# Reading the error of a large-gap expansion

Two electrons share two sites, one orbital each, with level gap $\Delta$, hopping $t$ and on-site repulsion $U$. Remove one electron with these parameters held fixed. Below a critical repulsion $U_c$, the lower-energy site loses more charge; above it, the higher one does. For $\Delta\gg t$, $U_c\approx\Delta-t^2/\Delta$. The figure compares this estimate, and the cruder $U_c\approx\Delta$, with the exact solution of this Hubbard model.

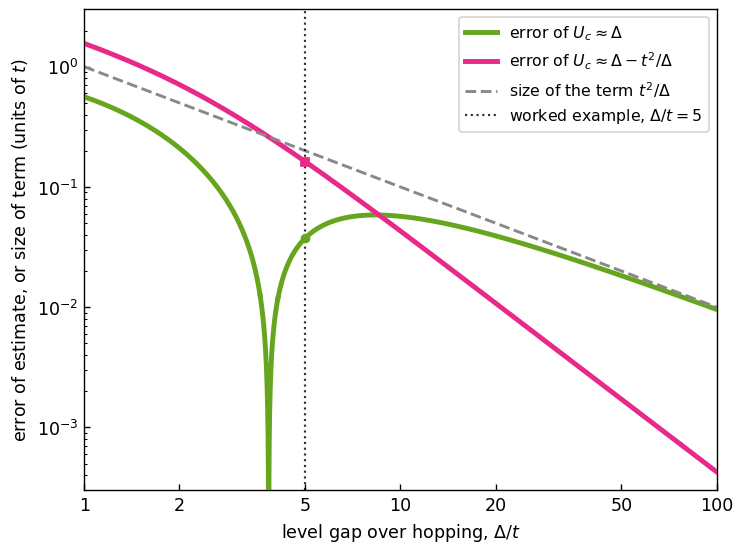

1. **The green spike is a change of sign.** The axis shows absolute errors, so a zero plunges off the logarithmic scale. To its left $U_c$ exceeds $\Delta$, as it must for a small gap, where $U_c$ tends to $1.31\,t$. To its right $U_c$ lies below $\Delta$.

2. **At the far right, green joins the dashed line.** What the crude estimate lacks there is almost entirely $t^2/\Delta$. This is the second-order lowering of the singlet with one electron on each site, pushed down by the state with both electrons on the upper site.

3. **Magenta falls twice as steeply as the dashed line.** Follow it over the last decade of $\Delta/t$: it drops by about two decades. The remainder therefore scales as $c\,t^3/\Delta^2$, and the height at the right edge, times $10^4$, gives $c$ a little above 4. The odd power of $t$ comes from near-degeneracy. The occupations that fix $U_c$ are off by order $t^2/\Delta^2$, but they change with $U$ over a window of width about $t$. The product of the two is the shift in $U_c$.

4. **Green approaches the dashed line from below.** The remainder must then oppose the correction:

$$U_c-\Delta\approx-\frac{t^2}{\Delta}+c\,\frac{t^3}{\Delta^2}.$$

5. **The spike stands directly under the crossing of magenta and dashed.** Where the remainder is as large as the correction, the two cancel and $U_c=\Delta$ exactly. The two-term formula puts this at $\Delta/t=c$; the spike sits slightly to the left, so higher terms already count there.

6. **The other crossing, green with magenta, marks where the correction begins to pay.** Equal errors require the remainder to be half the correction, hence $\Delta/t=2c$. Compare that with the crossing on the axis: two terms locate it well.

7. **The dotted line falls between these two places.** Compare its two markers: including $t^2/\Delta$ multiplies the error by about four. The term is correct, and it is small compared with $\Delta$, but it has been added without the partner that mostly cancels it. A small correction improves an estimate only if what follows it is less than half its size, or has the same sign.